# Mobility tensor and Hall factor of the M valleys in 4H-SiC

A vertical drift layer carries current nearly along the hexagonal axis $c$, while a Hall measurement on the same layer drives current nearly across it. The two experiments weigh the electron masses differently. For three equivalent M valleys with a common relaxation time $\tau$, the mobilities across and along $c$ are

$$\mu_\perp=\frac{e\tau}{2}\left(\frac1{m_1}+\frac1{m_2}\right),\qquad \mu_\parallel=\frac{e\tau}{m_3},$$

and the mass part of the low-field Hall factor is

$$r_c=\frac{4m_1m_2}{(m_1+m_2)^2}\ \ (\mathbf B\parallel c),\qquad r_b=1\ \ (\mathbf B\perp c).$$

Two derivations follow. The first solves the equation of motion of the mean electron in each valley. The second solves the Boltzmann equation and also yields the part of the Hall factor that comes from an energy-dependent $\tau$.

## Model and conventions

The M points are the centres of the six vertical faces of the hexagonal Brillouin zone. Opposite faces differ by a reciprocal lattice vector, so the six points represent three distinct valleys. Rotations by $2\pi/3$ about $c$ carry these valleys into one another.

Each valley is a parabolic ellipsoid with three principal masses:

- $m_1$ in the basal plane, along the line from $\Gamma$ to M;
- $m_2$ in the basal plane, perpendicular to that line;
- $m_3$ along $c$.

The total electron density is $n$, and each valley holds $n/3$. The elementary charge is $e>0$, so an electron has charge $-e$. The axis $z$ lies along $c$, and $x$ and $y$ span the basal plane. The electric field is weak enough for a linear response.

For a field $B$ along one axis, current along the next axis in cyclic order and the Hall field along the third, the Hall coefficient and Hall factor $r$ are defined by

$$R_H=\frac{E_{\rm Hall}}{J\,B}=-\frac{r}{ne}.$$

Thus $\mathbf B\parallel z$ goes with $J_x$ and $E_y$, and $\mathbf B\parallel x$ goes with $J_y$ and $E_z$. "Low field" means the limit $B\to0$ of $R_H$.

## Route 1: equation of motion in each valley

### Field along c

Let $\tau$ be a constant, and let $\mathbf v$ be the mean velocity in one valley. In the steady state the momentum lost to scattering balances the force:

$$\frac{m_i v_i}{\tau}=-e\,(\mathbf E+\mathbf v\times\mathbf B)_i .$$

Here $i=1,2,3$ labels the valley's own principal axes. With $\mu_i=e\tau/m_i$ and $\mathbf B$ along $c$,

$$v_1=-\mu_1(E_1+v_2B),\qquad v_2=-\mu_2(E_2-v_1B),\qquad v_3=-\mu_3E_3 .$$

Substituting each of the first two equations into the other gives

$$v_1=\frac{-\mu_1E_1+\mu_1\mu_2BE_2}{D},\qquad v_2=\frac{-\mu_2E_2-\mu_1\mu_2BE_1}{D},\qquad D=1+\mu_1\mu_2B^2 .$$

The valley's current density is $-(n/3)e\mathbf v$. Its basal conductivity matrix is therefore

$$\frac{ne}{3D}\begin{pmatrix}\mu_1&-\mu_1\mu_2B\\ \mu_1\mu_2B&\mu_2\end{pmatrix}.$$

Now rotate this matrix to the common axes $x,y$. Axis 1 of valley $j$ makes the angle $\varphi_j=\varphi_0+2\pi j/3$ with $x$, where $j=0,1,2$. The antisymmetric part is unchanged by a rotation in the plane. The diagonal part becomes

$$\frac{\mu_1+\mu_2}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac{\mu_1-\mu_2}{2}\begin{pmatrix}\cos2\varphi_j&\sin2\varphi_j\\ \sin2\varphi_j&-\cos2\varphi_j\end{pmatrix}.$$

The three angles $2\varphi_j$ are equally spaced around the circle, so their cosines sum to zero, and so do their sines. The sum over valleys is

$$\sigma=\frac{ne}{D}\begin{pmatrix}\mu_\perp&-\mu_1\mu_2B\\ \mu_1\mu_2B&\mu_\perp\end{pmatrix},\qquad \mu_\perp=\frac{\mu_1+\mu_2}{2}.$$

At $B=0$ this is the stated basal mobility. The third component gives $J_z=ne\mu_3E_z$, hence $\mu_\parallel=\mu_3=e\tau/m_3$.

For the Hall effect, set $J_y=0$. Then

$$E_y=-\frac{\mu_1\mu_2B}{\mu_\perp}E_x,\qquad J_x=\frac{ne}{D}\,\frac{\mu_\perp^2+\mu_1^2\mu_2^2B^2}{\mu_\perp}\,E_x .$$

Dividing $E_y$ by $J_xB$ and comparing with the definition of $r$ gives

$$r_c(B)=\frac{\mu_1\mu_2\,(1+\mu_1\mu_2B^2)}{\mu_\perp^2+\mu_1^2\mu_2^2B^2}.$$

Its low-field limit is

$$r_c=\frac{\mu_1\mu_2}{\mu_\perp^2}=\frac{4m_1m_2}{(m_1+m_2)^2}=1-\left(\frac{m_1-m_2}{m_1+m_2}\right)^2 .$$

The last form shows that $r_c\le1$, with equality when $m_1=m_2$. For $B\to\infty$ in these classical equations, $r_c(B)\to1$: the mass part disappears from the Hall coefficient.

### Field in the basal plane

Take $\mathbf B$ along $x$. Because $\varphi_0$ is arbitrary, this covers every direction in the basal plane. To first order in $B$, replace $\mathbf v$ in the magnetic force by its zero-field value, whose components are $-\mu_iE_i$. The resulting correction along $c$ is

$$v_3^{(1)}=\mu_3\left(\mu_1E_1B_2-\mu_2E_2B_1\right).$$

For a field component $E_y$, the components along the axes of valley $j$ are

$$E_1=E_y\sin\varphi_j,\quad E_2=E_y\cos\varphi_j,\quad B_1=B\cos\varphi_j,\quad B_2=-B\sin\varphi_j .$$

Therefore

$$v_3^{(1)}=-\mu_3BE_y\left(\mu_1\sin^2\varphi_j+\mu_2\cos^2\varphi_j\right).$$

Over the three valleys, $\sin^2\varphi_j$ and $\cos^2\varphi_j$ both average to $1/2$. The mean correction is $-\mu_3\mu_\perp BE_y$, and the total current along $c$ is

$$J_z=ne\mu_3\,(E_z+\mu_\perp BE_y).$$

An open circuit along $z$ requires $E_z=-\mu_\perp BE_y$. The Hall field $E_z$ is itself of first order in $B$, so its magnetic effect on the basal currents is of second order. Hence $J_y=ne\mu_\perp E_y$ to first order, and

$$R_H=\frac{E_z}{J_yB}=-\frac1{ne},\qquad r_b=1 .$$

The average over valleys that enters the Hall current is the same average that enters $\mu_\perp$, so the two cancel.

## Route 2: Boltzmann equation and tensor algebra

### Distribution function in one valley

Let $\mathbf p$ be the crystal momentum measured from the valley minimum. Let $M$ be the symmetric mass tensor and $A=M^{-1}$. Then

$$\varepsilon=\tfrac12\,\mathbf p\cdot A\mathbf p,\qquad \mathbf v=A\mathbf p .$$

The relaxation time may now depend on energy, with the same function $\tau(\varepsilon)$ in all valleys. Write the distribution as $f_0(\varepsilon)+g$, where $f_0$ is the equilibrium distribution and $g$ is linear in $\mathbf E$. The steady, uniform Boltzmann equation is

$$-e\,\mathbf E\cdot\mathbf v\,f_0'-e(\mathbf v\times\mathbf B)\cdot\nabla_p g=-\frac g\tau ,\qquad f_0'=\frac{df_0}{d\varepsilon}.$$

The magnetic force does not act on $f_0$, because $\nabla_pf_0=f_0'\mathbf v$ is perpendicular to $\mathbf v\times\mathbf B$. At zero magnetic field,

$$g_0=e\tau f_0'\,\mathbf E\cdot\mathbf v .$$

Insert $g_0$ into the magnetic term. The gradient of the factor $\tau f_0'$ is again parallel to $\mathbf v$ and drops out. The gradient of $\mathbf E\cdot\mathbf v$ is $A\mathbf E$. To first order in $B$,

$$g=e f_0'\,\mathbf v\cdot\left[\tau\mathbf E+e\tau^2\,\mathbf B\times(A\mathbf E)\right].$$

### Current of one valley

The current density is $-e$ times the sum of $\mathbf v g$ over all states. To evaluate it, set $\mathbf p=M^{1/2}\mathbf q$. Then $\varepsilon=q^2/2$ and $\mathbf v=M^{-1/2}\mathbf q$, so the energy is isotropic in $\mathbf q$. The angular average of $q_iq_j$ is $(2\varepsilon/3)\delta_{ij}$, and the average of $v_iv_j$ over a constant-energy surface in this measure is $(2\varepsilon/3)A_{ij}$.

The density of states is proportional to $\varepsilon^{1/2}$. Integration by parts gives

$$\frac23\int_0^\infty\varepsilon^{3/2}(-f_0')\,d\varepsilon=\int_0^\infty\varepsilon^{1/2}f_0\,d\varepsilon ,$$

which fixes the normalisation to the valley density $n/3$. With the average

$$\langle X\rangle=\frac{\int_0^\infty X\,\varepsilon^{3/2}(-f_0')\,d\varepsilon}{\int_0^\infty\varepsilon^{3/2}(-f_0')\,d\varepsilon},$$

the valley current is

$$\mathbf J_v=\frac{ne^2}{3}\left[\langle\tau\rangle A\mathbf E+e\langle\tau^2\rangle A\bigl(\mathbf B\times A\mathbf E\bigr)\right].$$

For an invertible symmetric matrix $S$ and any vectors $\mathbf u,\mathbf w$,

$$S\,(\mathbf u\times S\mathbf w)=\det(S)\,(S^{-1}\mathbf u)\times\mathbf w .$$

With $S=A$ the magnetic term becomes $(M\mathbf B)\times\mathbf E/\Delta$, where $\Delta=\det M=m_1m_2m_3$ is the same for every valley.

### Sum over valleys

Let a bar denote the mean over the three valleys. Then

$$\mathbf J=ne^2\left[\langle\tau\rangle\bar A\mathbf E+\frac{e\langle\tau^2\rangle}{\Delta}(\bar M\mathbf B)\times\mathbf E\right].$$

Both $\bar A$ and $\bar M$ are symmetric and unchanged by a rotation of $2\pi/3$ about $c$. Such a rotation turns a basal eigenvector into a second, independent eigenvector with the same eigenvalue. The basal block is therefore a multiple of the identity, and the multiple is half its trace. A rotation preserves this trace, so

$$\bar A=\mathrm{diag}\left(a,a,\frac1{m_3}\right),\quad a=\frac12\left(\frac1{m_1}+\frac1{m_2}\right);\qquad \bar M=\mathrm{diag}(b,b,m_3),\quad b=\frac{m_1+m_2}{2}.$$

The mobility tensor is $e\langle\tau\rangle\bar A$. It has the stated components, with $\langle\tau\rangle$ in place of $\tau$.

### Hall tensor

Put $\sigma_0=ne^2\langle\tau\rangle\bar A$ and solve for $\mathbf E$ to first order in $B$:

$$\mathbf E=\sigma_0^{-1}\mathbf J-\frac{ne^3\langle\tau^2\rangle}{\Delta}\,\sigma_0^{-1}\left[(\bar M\mathbf B)\times\sigma_0^{-1}\mathbf J\right].$$

The same matrix identity with $S=\sigma_0^{-1}$ turns this into

$$\mathbf E=\sigma_0^{-1}\mathbf J-\frac{r_\tau}{ne}\,(G\mathbf B)\times\mathbf J,\qquad r_\tau=\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2},\qquad G=\frac{\bar A\bar M}{\Delta\det\bar A}.$$

Since $\Delta\det\bar A=m_1m_2a^2$ and $b=m_1m_2a$, the mass tensor of the Hall effect is

$$G=\mathrm{diag}\left(1,\,1,\,\frac{4m_1m_2}{(m_1+m_2)^2}\right).$$

For $\mathbf B$ along a principal axis of $G$, the full Hall factor is $r_\tau$ times the corresponding entry. This is the stated result, and it separates the scattering part $r_\tau$ from the mass part.

## A drift layer cut off axis

Let the wafer normal $\mathbf n$ make an angle $\theta$ with $c$. The example has $\theta=$ 4°. The model masses are assumed values, $m_1=$ 0.6 $m_0$, $m_2=$ 0.3 $m_0$ and $m_3=$ 0.35 $m_0$, where $m_0$ is the free-electron mass. The constant relaxation time is also assumed, $\tau=$ 2 × 10⁻¹³ s. The numbers below belong to this model.

### Vertical current

Take the top and bottom of the layer as equipotential planes that are wide compared with its thickness. The electric field then lies along $\mathbf n$, and the current density through the layer is $ne\mu_nE$ with

$$\mu_n=\mathbf n\cdot\mu\,\mathbf n=\mu_\parallel\cos^2\theta+\mu_\perp\sin^2\theta .$$

| Quantity | Model value in cm²/(V s) |
|---|---|
| $\mu_\perp$ | 879.4 |
| $\mu_\parallel$ | 1005 |
| $\mu_n$ | 1004 |

The off-axis cut lowers the vertical mobility by 0.061 percent relative to $\mu_\parallel$. For a layer of thickness 10⁻³ cm and electron density 10¹⁶ cm⁻³, the resistance times area, $d/(ne\mu_n)$, is 6.21 × 10⁻⁴ Ω cm².

The current is not parallel to the field. Its angle $\delta$ from the wafer normal follows from the ratio of the lateral and normal components:

$$\tan\delta=\frac{(\mu_\parallel-\mu_\perp)\sin\theta\cos\theta}{\mu_n}.$$

A positive $\delta$ means a lean towards $c$. Here $\delta=$ 0.499°, which displaces the current sideways by 87.0 nm over the layer thickness.

### Hall measurement in the layer

Now let the current flow within the layer, along a unit vector $\mathbf j$ perpendicular to $\mathbf n$, with $\mathbf B=B\mathbf n$. The measured Hall field is the part that is odd in $B$, taken along $\mathbf n\times\mathbf j$. Because $\mathbf j\cdot\mathbf n=0$,

$$\left[(G\mathbf n)\times\mathbf j\right]\cdot(\mathbf n\times\mathbf j)=\mathbf n\cdot G\mathbf n .$$

The mass part for this geometry is therefore

$$r_n=r_c\cos^2\theta+\sin^2\theta .$$

For comparison, consider a second model: Boltzmann statistics and $\tau\propto\varepsilon^{-1/2}$. Its scattering part is

$$r_\tau=\frac{\Gamma(3/2)\,\Gamma(5/2)}{\Gamma(2)^2}=\frac{3\pi}{8}.$$

| Full Hall factor | constant $\tau$ | $\tau\propto\varepsilon^{-1/2}$ |
|---|---|---|
| $\mathbf B\parallel c$ | 0.889 | 1.05 |
| $\mathbf B\perp c$ | 1 | 1.18 |
| $\mathbf B\parallel\mathbf n$ | 0.889 | 1.05 |

An evaluation that sets $r=1$ reports the density $1/(e|R_H|)=n/r$. With $\mathbf B\parallel\mathbf n$, this is 1.12 $n$ for constant $\tau$ and 0.954 $n$ for the second model. The mass part raises the reported density, and the scattering part lowers it.

The finite-field formula of Route 1 tests the low-field limit. For constant $\tau$, $\mathbf B\parallel c$ and $B=$ 1 T, $r_c(B)$ exceeds $r_c$ by 0.076 percent.

The plot below shows $r_c(B)$ for $\mathbf B\parallel c$ from the classical equations of Route 1, with $m_1=$ 0.6 $m_0$, $m_2=$ 0.3 $m_0$ and constant $\tau=$ 2 × 10⁻¹³ s held fixed. The curve leaves its low-field value 0.889 gradually, is halfway to 1 at $B=$ 12.8 T, and flattens towards 1 at higher fields.

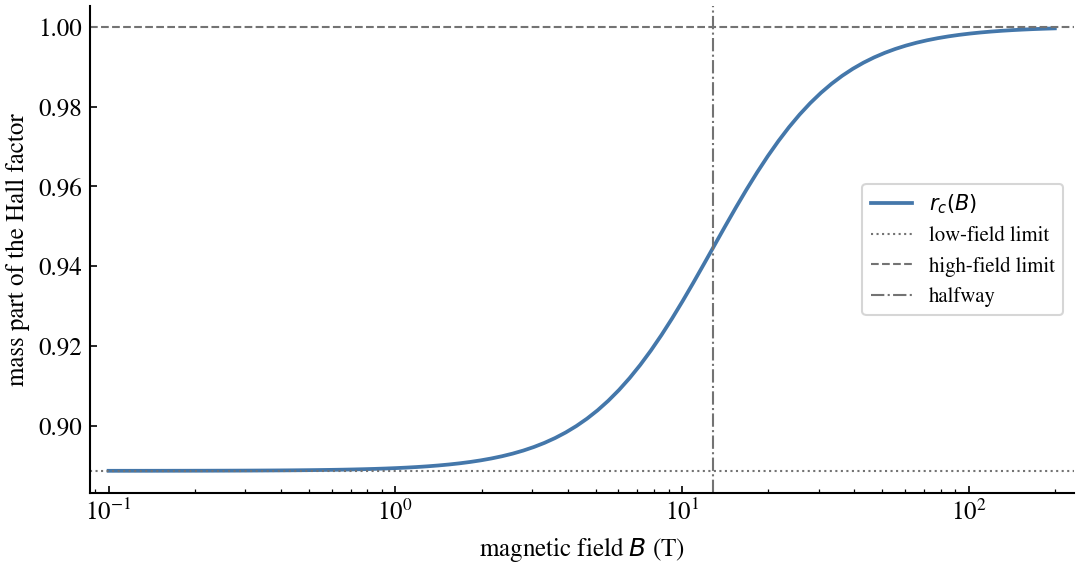

### Exercise: masses from the Hall factor

Suppose the mass part for $\mathbf B\parallel c$ is $r_c=$ 0.75. Find the ratio $q$ of the larger to the smaller basal mass.

**Solution.** The equation $4q/(1+q)^2=r_c$ is quadratic in $q$, and its root with $q\ge1$ is

$$q=\frac{2-r_c+2\sqrt{1-r_c}}{r_c}.$$

This gives $q=$ 3. The other root is $1/q$. Since $r_c$ is unchanged when $m_1$ and $m_2$ are exchanged, it does not reveal which basal axis carries the larger mass.

## What each route assumes

Both routes assume parabolic ellipsoidal valleys, equal valley populations, a linear response to $\mathbf E$, classical motion in $\mathbf B$, and a scalar relaxation time common to all valleys.

| | Route 1 | Route 2 |
|---|---|---|
| Relaxation time | constant | function of energy |
| Equilibrium distribution | not needed | $f_0(\varepsilon)$, with convergent integrals and vanishing boundary terms |
| Magnetic field along $c$ | any strength | first order |
| Magnetic field in the basal plane | first order | first order |
| Sum over valleys | explicit rotation angles | threefold symmetry and trace |
| Hall field | open-circuit condition | inversion of the conductivity tensor |

For constant $\tau$, $\langle\tau^2\rangle=\langle\tau\rangle^2$ and $r_\tau=1$. The two routes then give the same mobility tensor and the same low-field Hall factors.